# Growth stress and relaxation time of a Ni₂Si film from a force transient

In the model below, where the thickness follows $h=\sqrt{Kt}$, the force of a growing and relaxing silicide film rises, passes through a maximum and decays. This page infers the growth constant $K$, the formation stress $s_0$ and the relaxation time $\tau$ from one thickness and two force readings, and tests the result on a third force reading. The anneal is much longer than $\tau$, and this decides which readings carry which information.

## Model and conventions

The system is a model Ni₂Si film growing on a silicon wafer, with these premises:

- The anneal is isothermal and starts at $t=0$ with no silicide. The thickness follows $h=\sqrt{Kt}$.
- Each new layer forms at the same in-plane stress $s_0$. Its stress then decays as $e^{-a/\tau}$, where $a$ is the age of the layer and $\tau$ is constant.
- $F$ is the stress integrated over the silicide thickness, that is, the force per width of the silicide alone. Contributions of the remaining metal and of thermal mismatch have been subtracted.
- Compression counts as positive for both $s_0$ and $F$.

## The exercise

The readings below were made for this exercise and rounded as data are. The errors are independent standard uncertainties, and the times are taken as free of error.

| Reading | Value | Standard uncertainty |
|---|---|---|
| Largest force per width, $F_p$ | 5.13 N/m | 0.05 N/m |
| Force per width $F_1$ at $t_1=$ 1800 s | 0.50 N/m | 0.01 N/m |
| Thickness $h_1$ at $t_1$ | 60 nm | 1 nm |
| Force per width $F_2$ at $t_2=$ 60 s | 3.45 N/m | 0.05 N/m |

**Task.** Find $K$, $\tau$ and $s_0$ with their uncertainties from the first three rows. Then predict the fourth.

## Step 1: the force transient

The layer formed between $t'$ and $t'+dt'$ has thickness $\tfrac12\sqrt{K/t'}\,dt'$ and age $t-t'$ at time $t$. Adding the layers gives

$$F(t)=\frac{s_0\sqrt K}{2}\int_0^t \frac{e^{-(t-t')/\tau}}{\sqrt{t'}}\,dt'.$$

Substitute $t'=\tau u^2$, so that $dt'/\sqrt{t'}=2\sqrt\tau\,du$:

$$F(t)=s_0\sqrt{K\tau}\;D(x),\qquad x=\sqrt{t/\tau},\qquad D(x)=e^{-x^2}\int_0^x e^{u^2}\,du .$$

$D$ is Dawson's integral. Differentiating it gives

$$D'=1-2xD,\qquad D''=-2D-2xD'.$$

At a stationary point $D'=0$, hence $D''=-2D<0$ for $x>0$. Every stationary point is therefore a maximum. Two maxima would enclose a minimum, so there is at most one. Since $D$ starts from zero, is positive and returns to zero at large $x$, there is exactly one. Its position $x_m$ solves $2x_mD(x_m)=1$:

- $x_m=$ 0.924
- $D_m=D(x_m)=1/(2x_m)=$ 0.541
- time of the maximum: $t_p=x_m^2\tau$, with $x_m^2=$ 0.854

The largest force per width is thus $F_p=s_0\sqrt{K\tau}/(2x_m)$.

## Step 2: what the late force can tell

For $t\gg\tau$, write the integral in terms of the scaled age $v=(t-t')/\tau$:

$$D(x)=\frac12\int_0^{x^2}\frac{e^{-v}}{\sqrt{x^2-v}}\,dv .$$

The factor $e^{-v}$ selects young layers. Expanding the root for $v\ll x^2$ and integrating term by term (Watson's lemma) gives

$$D(x)=\frac1{2x}\left[1+\frac1{2x^2}+O(x^{-4})\right].$$

To leading order the force is therefore

$$F(t)\simeq\frac{s_0\tau}{2}\sqrt{\frac Kt}=s_0\tau\,\frac{dh}{dt}.$$

The late force measures the product $s_0\tau$: a high stress that relaxes quickly gives the same leading term as a low stress that relaxes slowly. The two factors separate through the relative correction $\tau/(2t)$. With the $\tau$ found below, this correction is 0.55 percent at $t_1$, less than the relative uncertainty of $F_1$, which is 2.0 percent. A second kind of reading is needed, and the maximum supplies it, because $F_p$ scales as $s_0\sqrt\tau$ rather than $s_0\tau$.

## Step 3: inversion

**Growth constant.** From the thickness, $K=h_1^2/t_1=$ 2.00 nm²/s.

**Relaxation time.** The ratio of the two forces contains neither $s_0$ nor $K$:

$$r=\frac{F_1}{F_p}=2x_mD(x_1),\qquad x_1=\sqrt{t_1/\tau}.$$

The readings give $r=$ 0.0975. A value of $r$ between 0 and 1 has one solution on each side of the maximum. The late reading belongs to the falling side, $x_1>x_m$, where the solution is $x_1=$ 9.53. Hence

$$\tau=\frac{t_1}{x_1^2},$$

which gives $\tau=$ 19.8 s. The anneal up to $t_1$ lasts 91 relaxation times, so the result agrees with the premise of fast relaxation.

**Formation stress.** Since $\sqrt{K\tau}=h_1/x_1$, the expression for $F_p$ becomes

$$s_0=\frac{2x_mx_1F_p}{h_1},$$

which gives $s_0=$ 1.51 GPa, compressive.

**A version for paper and pencil.** The leading term of $D$ turns the ratio into $r\simeq x_m/x_1$, so that

$$\tau_0=\frac{r^2t_1}{x_m^2}.$$

This is 20.0 s. Keeping the next term gives $x_1^2\simeq(x_m/r)^2(1+1/x_1^2)$, and therefore

$$\tau\simeq\tau_0\left(1-\frac{\tau_0}{t_1}\right),$$

which is 19.8 s.

## Step 4: how the errors carry through

Let $\delta\ln$ denote a small relative change. The slope of $D$ on the falling side enters through

$$g=-\frac{d\ln D}{d\ln x}\bigg|_{x_1}=2x_1^2-\frac{x_1}{D(x_1)}.$$

It is positive there because $D'<0$. The expansion in Step 2 gives $g\to1$ for $x_1\to\infty$, and here $g=$ 1.011.

Varying $r=2x_mD(x_1)$ yields $\delta\ln x_1=-(\delta\ln F_1-\delta\ln F_p)/g$. Inserting this into the results of Step 3 gives

$$\delta\ln\tau=\frac2g\left(\delta\ln F_1-\delta\ln F_p\right),$$

$$\delta\ln s_0=\left(1+\frac1g\right)\delta\ln F_p-\frac1g\,\delta\ln F_1-\delta\ln h_1 .$$

Write $e_p$, $e_1$ and $e_h$ for the relative standard uncertainties of $F_p$, $F_1$ and $h_1$. Independent errors add in squares, so to first order

$$\frac{u(\tau)}{\tau}=\frac2g\sqrt{e_p^2+e_1^2},$$

$$\frac{u(s_0)}{s_0}=\sqrt{\left(1+\frac1g\right)^2e_p^2+\frac{e_1^2}{g^2}+e_h^2},\qquad \frac{u(K)}{K}=2e_h .$$

| Parameter | Inferred value | Standard uncertainty | Relative, percent |
|---|---|---|---|
| $K$ | 2.00 nm²/s | 0.07 nm²/s | 3.3 |
| $\tau$ | 19.8 s | 0.9 s | 4.4 |
| $s_0$ | 1.51 GPa | 0.05 GPa | 3.2 |
| $s_0\tau$ | 29.8 GPa s | 0.8 GPa s | 2.6 |

In the fast-relaxation limit, a one percent error in either force shifts $\tau$ by two percent. The errors of $\tau$ and $s_0$ are linked, because each force error moves them in opposite directions. Their correlation coefficient is

$$\rho=-\frac{(2/g)\left[(1+1/g)\,e_p^2+e_1^2/g\right]}{[u(\tau)/\tau]\,[u(s_0)/s_0]},$$

which equals -0.81. Adding the two variations gives the last row of the table:

$$\delta\ln(s_0\tau)=\left(1-\frac1g\right)\delta\ln F_p+\frac1g\,\delta\ln F_1-\delta\ln h_1 .$$

The error of $F_p$ drops out as $g\to1$. The product is known to a smaller relative uncertainty than either factor, in line with Step 2. Anyone who uses $\tau$ and $s_0$ together in a later calculation must carry $\rho$ along.

## Why use the height of the maximum and not its time?

The relation $t_p=x_m^2\tau$ offers a second route to $\tau$. Near the maximum, $D''=-2D_m$ gives

$$\frac{D(x_m+\delta)}{D_m}\simeq1-\delta^2,\qquad \frac{\delta t}{t_p}\simeq\frac{2\delta}{x_m}.$$

The force stays within one standard uncertainty of its largest value as long as $\delta^2<e_p$. In time, this is a window of relative half-width

$$\frac{2\sqrt{e_p}}{x_m},$$

or 21 percent of $t_p$. The width of this window scales as the square root of the relative force uncertainty, whereas small force errors enter the ratio method linearly. For these readings the window is wider than the relative uncertainty of $\tau$ in the table.

## Step 5: test on the unused reading

At $t_2$ the inferred parameters predict

$$F(t_2)=2x_mF_p\,D(x_2),\qquad x_2=x_1\sqrt{t_2/t_1}.$$

The thickness has cancelled. The prediction shares the errors of $F_p$ and $F_1$. With $g_2=2x_2^2-x_2/D(x_2)$ and $c=g_2/g$,

$$\delta\ln F(t_2)=(1-c)\,\delta\ln F_p+c\,\delta\ln F_1 .$$

The prediction is 3.43 N/m with a standard uncertainty of 0.09 N/m, against the reading of 3.45 N/m. The difference is smaller than its own standard uncertainty, 0.10 N/m, which combines those of prediction and reading. The model passes this test.

The test reaches beyond the late-time law. Extrapolating $F\propto t^{-1/2}$ from $t_1$ back to $t_2$ would give 2.74 N/m, which misses the reading by more than five standard uncertainties of that difference. The reading at $t_2$ thus probes the corrections to the late-time law, at a time when $t_2/\tau$ is 3.0.

The full transient passes close to the unused reading at $t_2$, while the $t^{-1/2}$ law drawn back from $t_1$ runs clearly below it; at late times the two curves merge. Both show the force per width against time on logarithmic axes, the full transient with $\tau=$ 19.8 s and $F_p=$ 5.13 N/m held fixed.

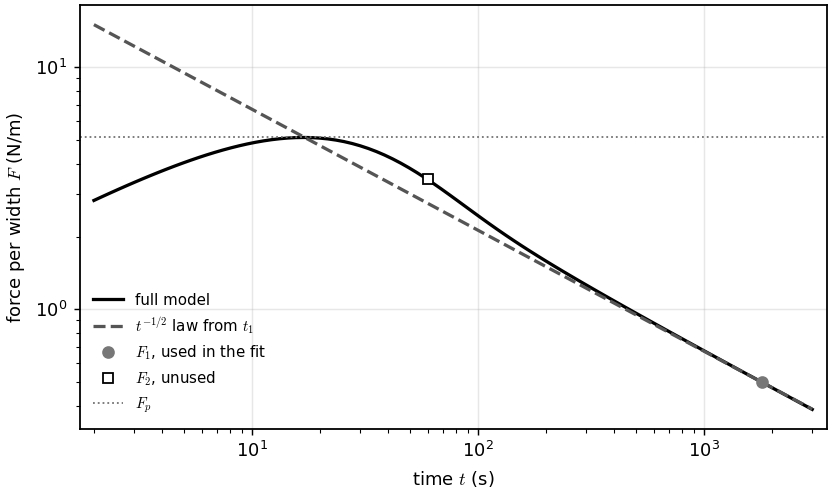

